# Effective diffusivity with reversible traps

Hydrogen dissolved in a metal wall sits either on ordinary lattice sites, from which it diffuses, or in traps such as dislocation cores, from which it must first escape. If the two populations stay in local equilibrium, the total hydrogen content obeys a diffusion equation with the effective diffusivity

$$D_{\rm eff}(\theta)=\frac{D}{1+\dfrac{N_t}{N_L}\,\dfrac{K}{[1+(K-1)\theta]^2}} .\tag{1}$$

Here $D$ is the lattice diffusivity, $N_L$ and $N_t$ are the numbers of lattice and trap sites per unit volume, $\theta$ is the occupied fraction of lattice sites, and $K$ is the trapping equilibrium constant defined in step 2. The derivation also shows that traps delay the transient while the steady permeability keeps its trap-free value.

## Premises and conventions

1. Each site, lattice or trap, holds at most one hydrogen atom. Apart from this exclusion the atoms do not interact.
2. $N_L$, $N_t$, the temperature $T$ and the site free energies are uniform in space and constant in time.
3. Long-range transport runs through lattice sites alone. A trapped atom can move only by returning to a nearby lattice site, and traps change neither $N_L$ nor the lattice jump rate.
4. Exchange between lattice and traps is fast enough that the two populations are in equilibrium with each other at every position and time.
5. The geometry is a plane wall with coordinate $x$. The flux $J$ counts atoms per area and time and is positive towards increasing $x$.

The occupied fraction of traps is $\theta_t$. The concentrations are $c_L=N_L\theta$ on the lattice, $c_t=N_t\theta_t$ in traps, and $C=c_L+c_t$ in total.

## Step 1: the lattice flux

Divide the lattice into planes a distance $a$ apart, each with $N_La$ sites per area. An atom attempts to jump to a given neighbouring plane at the rate $\Gamma$, and the jump succeeds if the target site is empty. Let the occupations of neighbouring sites be statistically independent. The net flux from plane $i$ to plane $i+1$ is then

$$J=N_La\Gamma\left[\theta_i(1-\theta_{i+1})-\theta_{i+1}(1-\theta_i)\right]=N_La\Gamma(\theta_i-\theta_{i+1}).$$

The products $\theta_i\theta_{i+1}$ cancel, so for given occupations exclusion does not change the net flux. For a profile that varies slowly over the distance $a$, $\theta_i-\theta_{i+1}=-a\,\partial\theta/\partial x$ to leading order. Hence

$$J=-D\,\frac{\partial c_L}{\partial x},\qquad D=\Gamma a^2,\tag{2}$$

with a constant $D$. By premise 3, the gradient of trapped hydrogen adds nothing to this flux.

## Step 2: equilibrium between lattice and traps

Consider $n$ atoms on $M$ equivalent sites, each occupied site contributing a free energy $g$. The number of arrangements is $M!/[n!(M-n)!]$, so the free energy is

$$F=ng-k_BT\ln\frac{M!}{n!\,(M-n)!}.$$

For large $n$ and $M-n$, Stirling's formula $\ln m!\approx m\ln m-m$ gives

$$F=ng-k_BT\left[M\ln M-n\ln n-(M-n)\ln(M-n)\right].$$

Differentiating with respect to $n$ yields the chemical potential

$$\mu=\frac{\partial F}{\partial n}=g+k_BT\ln\frac{n}{M-n}.$$

Since $n/(M-n)$ equals the occupied fraction divided by the empty fraction, the two populations have

$$\mu_L=g_L+k_BT\ln\frac{\theta}{1-\theta},\qquad \mu_t=g_t+k_BT\ln\frac{\theta_t}{1-\theta_t}.$$

Premise 4 requires $\mu_L=\mu_t$, which gives

$$\frac{\theta_t}{1-\theta_t}=K\,\frac{\theta}{1-\theta},\qquad K=\exp\!\left(\frac{g_L-g_t}{k_BT}\right).\tag{3}$$

A trap that binds hydrogen has $g_t<g_L$ and therefore $K>1$. To solve for $\theta_t$, multiply out the denominators:

$$\theta_t(1-\theta)=K\theta(1-\theta_t)
\quad\Longrightarrow\quad
\theta_t\,[1-\theta+K\theta]=K\theta .$$

Thus

$$\theta_t=\frac{K\theta}{1+(K-1)\theta}.\tag{4}$$

The denominator equals $(1-\theta)+K\theta$, which is positive for every $\theta$ between 0 and 1.

## Step 3: the storage factor

A change in lattice concentration is accompanied by a change in trapped concentration. The quotient rule applied to (4) gives

$$\frac{d\theta_t}{d\theta}
=\frac{K[1+(K-1)\theta]-K\theta(K-1)}{[1+(K-1)\theta]^2}
=\frac{K}{[1+(K-1)\theta]^2}.$$

With $dc_t=N_t\,d\theta_t$ and $dc_L=N_L\,d\theta$, the total concentration changes by the factor

$$B(\theta)\equiv\frac{dC}{dc_L}=1+\frac{N_t}{N_L}\,\frac{K}{[1+(K-1)\theta]^2}.\tag{5}$$

Both terms are positive when traps are present, so $B>1$.

## Step 4: conservation and the effective diffusivity

Exchange between lattice and traps moves atoms from one population to the other without changing their sum. The balance for the total concentration is therefore

$$\frac{\partial C}{\partial t}=-\frac{\partial J}{\partial x}=\frac{\partial}{\partial x}\left(D\,\frac{\partial c_L}{\partial x}\right).\tag{6}$$

By the chain rule and (5), $\partial C/\partial x=B\,\partial c_L/\partial x$. Substituting $\partial c_L/\partial x=B^{-1}\,\partial C/\partial x$ into (6) gives

$$\frac{\partial C}{\partial t}=\frac{\partial}{\partial x}\left(D_{\rm eff}\,\frac{\partial C}{\partial x}\right),\qquad D_{\rm eff}=\frac{D}{B(\theta)}.\tag{7}$$

This is result (1).

The variable matters when $D_{\rm eff}$ depends on occupancy. Writing the left side of (6) as $B\,\partial c_L/\partial t$ leads to

$$\frac{\partial c_L}{\partial t}=D_{\rm eff}(\theta)\,\frac{\partial^2c_L}{\partial x^2}.\tag{8}$$

In the equation for $C$, the effective diffusivity stands inside the outer derivative. In the equation for $c_L$, it stands in front of the second derivative.

Two consequences follow from (5):

- **Dilute limit.** When $|K-1|\theta\ll1$, the diffusivity becomes the constant $D_{\rm eff}(0)=D/(1+\kappa)$, with $\kappa=KN_t/N_L$.
- **Trap filling.** For $K>1$, $B$ falls as $\theta$ rises, so $D_{\rm eff}$ increases with occupancy. Traps that are already nearly full take up less of each additional amount of hydrogen.

In the dilute limit, (7) also gives the final decay during outgassing. Let both faces of a wall of thickness $L$ be held at $C=0$. The slowest mode is $\sin(\pi x/L)\,e^{-t/\tau}$, and inserting it into (7) gives

$$\tau=\frac{L^2}{\pi^2D_{\rm eff}(0)}=\frac{L^2}{\pi^2D}\,(1+\kappa).$$

Traps thus lengthen this decay time by the factor $1+\kappa$.

## Step 5: the steady permeability

Let the lattice concentration be $c_0$ at $x=0$ and $c_1$ at $x=L$. In the steady state $\partial C/\partial t=0$, so $J$ is independent of $x$. Integrating (2) across the wall gives

$$J_\infty=\frac{D(c_0-c_1)}{L}.\tag{9}$$

Equation (7) leads to the same flux, because $D_{\rm eff}\,dC=(D/B)\,B\,dc_L=D\,dc_L$. The lower effective diffusivity is exactly offset by the larger total concentration difference.

It remains to show that traps do not alter the boundary values. Let each face be in equilibrium with ideal hydrogen gas at pressure $p$. Because one molecule supplies two atoms, $2\mu_L=\mu_{\rm gas}$, where $\mu_{\rm gas}=\mu^\circ+k_BT\ln(p/p^\circ)$ and $p^\circ$ is the reference pressure. For $\theta\ll1$ this becomes

$$c_L=S\sqrt p,\qquad S=\frac{N_L}{\sqrt{p^\circ}}\exp\!\left(\frac{\mu^\circ/2-g_L}{k_BT}\right).$$

The lattice solubility $S$ contains neither $N_t$ nor $K$. With pressures $p_0$ and $p_1$ at the two faces, the permeability is

$$\Phi=\frac{J_\infty L}{\sqrt{p_0}-\sqrt{p_1}}=DS,\tag{10}$$

which is independent of the traps.

## Step 6: the delay before steady permeation

Now take a wall that is initially free of hydrogen. From $t=0$ on, the lattice concentration is $c_0=N_L\theta_0$ at $x=0$ and zero at $x=L$, with $0<\theta_0<1$. Let $J_L(t)$ be the flux leaving at $x=L$. Multiply (6) by $x$ and integrate by parts:

$$\frac{d}{dt}\int_0^L xC\,dx
=D\left[x\frac{\partial c_L}{\partial x}-c_L\right]_0^L
=-LJ_L+Dc_0 .$$

Integrating over time from the empty state gives the amount per area that has passed through the wall:

$$Q(t)=\int_0^tJ_L\,dt'=\frac{Dc_0}{L}\,t-\frac1L\int_0^LxC(x,t)\,dx.\tag{11}$$

The factor $D_{\rm eff}$ in (8) is smooth and positive. By the comparison principle for parabolic equations, the lattice profile rises monotonically from zero and stays below the steady profile, so it converges to $c_L=c_0(1-x/L)$. At late times (11) therefore approaches the straight line $Q=(Dc_0/L)(t-t_{\rm lag})$, where

$$t_{\rm lag}=\frac{1}{Dc_0}\int_0^LxC_\infty(x)\,dx$$

and $C_\infty$ is the steady total concentration.

Set $u=1-x/L$, so that $\theta=\theta_0u$, and define $\beta=(K-1)\theta_0$. From (4),

$$C_\infty=c_0u\left(1+\frac{\kappa}{1+\beta u}\right).$$

The time lag becomes

$$t_{\rm lag}=\frac{L^2}{D}\int_0^1(1-u)\,u\left(1+\frac{\kappa}{1+\beta u}\right)du
=\frac{L^2}{6D}\left[1+6\kappa\,G(\beta)\right],\tag{12}$$

with

$$G(\beta)=\int_0^1\frac{u(1-u)}{1+\beta u}\,du .$$

For $\beta\neq0$, polynomial division gives

$$\frac{u(1-u)}{1+\beta u}=-\frac u\beta+\frac{1+\beta}{\beta^2}-\frac{1+\beta}{\beta^2}\,\frac1{1+\beta u},$$

and term-by-term integration yields

$$G(\beta)=\frac{2+\beta}{2\beta^2}-\frac{(1+\beta)\ln(1+\beta)}{\beta^3}.\tag{13}$$

The integrand of $G$ is positive between the end points, so $G>0$ and traps lengthen the lag beyond the trap-free value $L^2/(6D)$. As $\beta\to0$, $G\to1/6$ and $t_{\rm lag}\to L^2/[6D_{\rm eff}(0)]$.

At finite filling, the lag defines an apparent diffusivity

$$D_{\rm lag}=\frac{L^2}{6t_{\rm lag}}=\frac{D}{1+6\kappa G(\beta)}.$$

For $K>1$, $6G$ is the average of $1/(1+\beta u)$ with the normalised weight $6u(1-u)$. It lies between $1/(1+\beta)$ and 1, and $1/(1+\beta)$ exceeds $1/(1+\beta)^2$. Consequently

$$D_{\rm eff}(0)<D_{\rm lag}<D_{\rm eff}(\theta_0).$$

## Numerical illustration: a cold-worked ferritic steel wall

Consider a model wall of cold-worked ferritic steel, 2 mm thick, at 300 K. The material parameters and the upstream occupancy are assumed:

- lattice diffusivity $D$ = 10⁻⁸ m²/s;
- lattice site density $N_L$ = 5 × 10²⁹ m⁻³;
- dislocation density $\rho$ = 10¹⁵ m⁻², with one trap site per length $b$ = 0.25 nm of dislocation line;
- site free-energy difference $g_L-g_t$ = 0.4 eV;
- upstream lattice occupancy $\theta_0$ = 10⁻⁷, with zero occupancy downstream.

The trap density is $N_t=\rho/b$ = 4.00 × 10²⁴ m⁻³. Equation (3) gives $K$ = 5.24 × 10⁶, from which $\kappa$ = 42.0 and $\beta$ = 0.524. By (4), the upstream trap occupancy is 0.344.

Equation (1) gives $D_{\rm eff}$ = 2.33 × 10⁻¹⁰ m²/s at zero occupancy and 5.25 × 10⁻¹⁰ m²/s at the upstream face. With $G(\beta)$ = 0.133 from (13), equations (9) and (12) give:

| Quantity | Without traps | With traps |
|---|---:|---:|
| Time lag (min) | 1.11 | 38.4 |
| Apparent diffusivity from the lag (m²/s) | 10⁻⁸ | 2.90 × 10⁻¹⁰ |
| Steady flux (atoms m⁻² s⁻¹) | 2.50 × 10¹⁷ | 2.50 × 10¹⁷ |

In this model the dislocations lengthen the time lag by a factor of 34.5, while the steady flux is the same with and without them.

The apparent diffusivity $D_{\rm lag}$ is compared with the local value $D_{\rm eff}(\theta_0)$ at the upstream face as the upstream occupancy varies, with $K$ = 5.24 × 10⁶ and $\kappa$ = 42.0 held fixed. Both start from the dilute limit $D_{\rm eff}(0)$ and rise towards the lattice value $D$ as the traps fill. In between, $D_{\rm lag}$ stays below $D_{\rm eff}(\theta_0)$ and approaches $D$ only at higher occupancy.

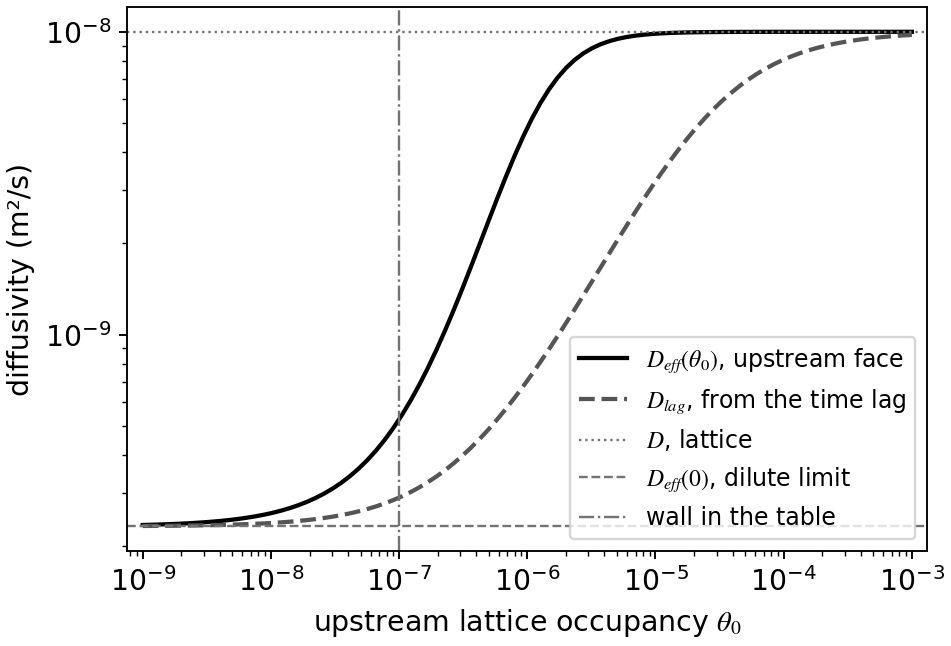

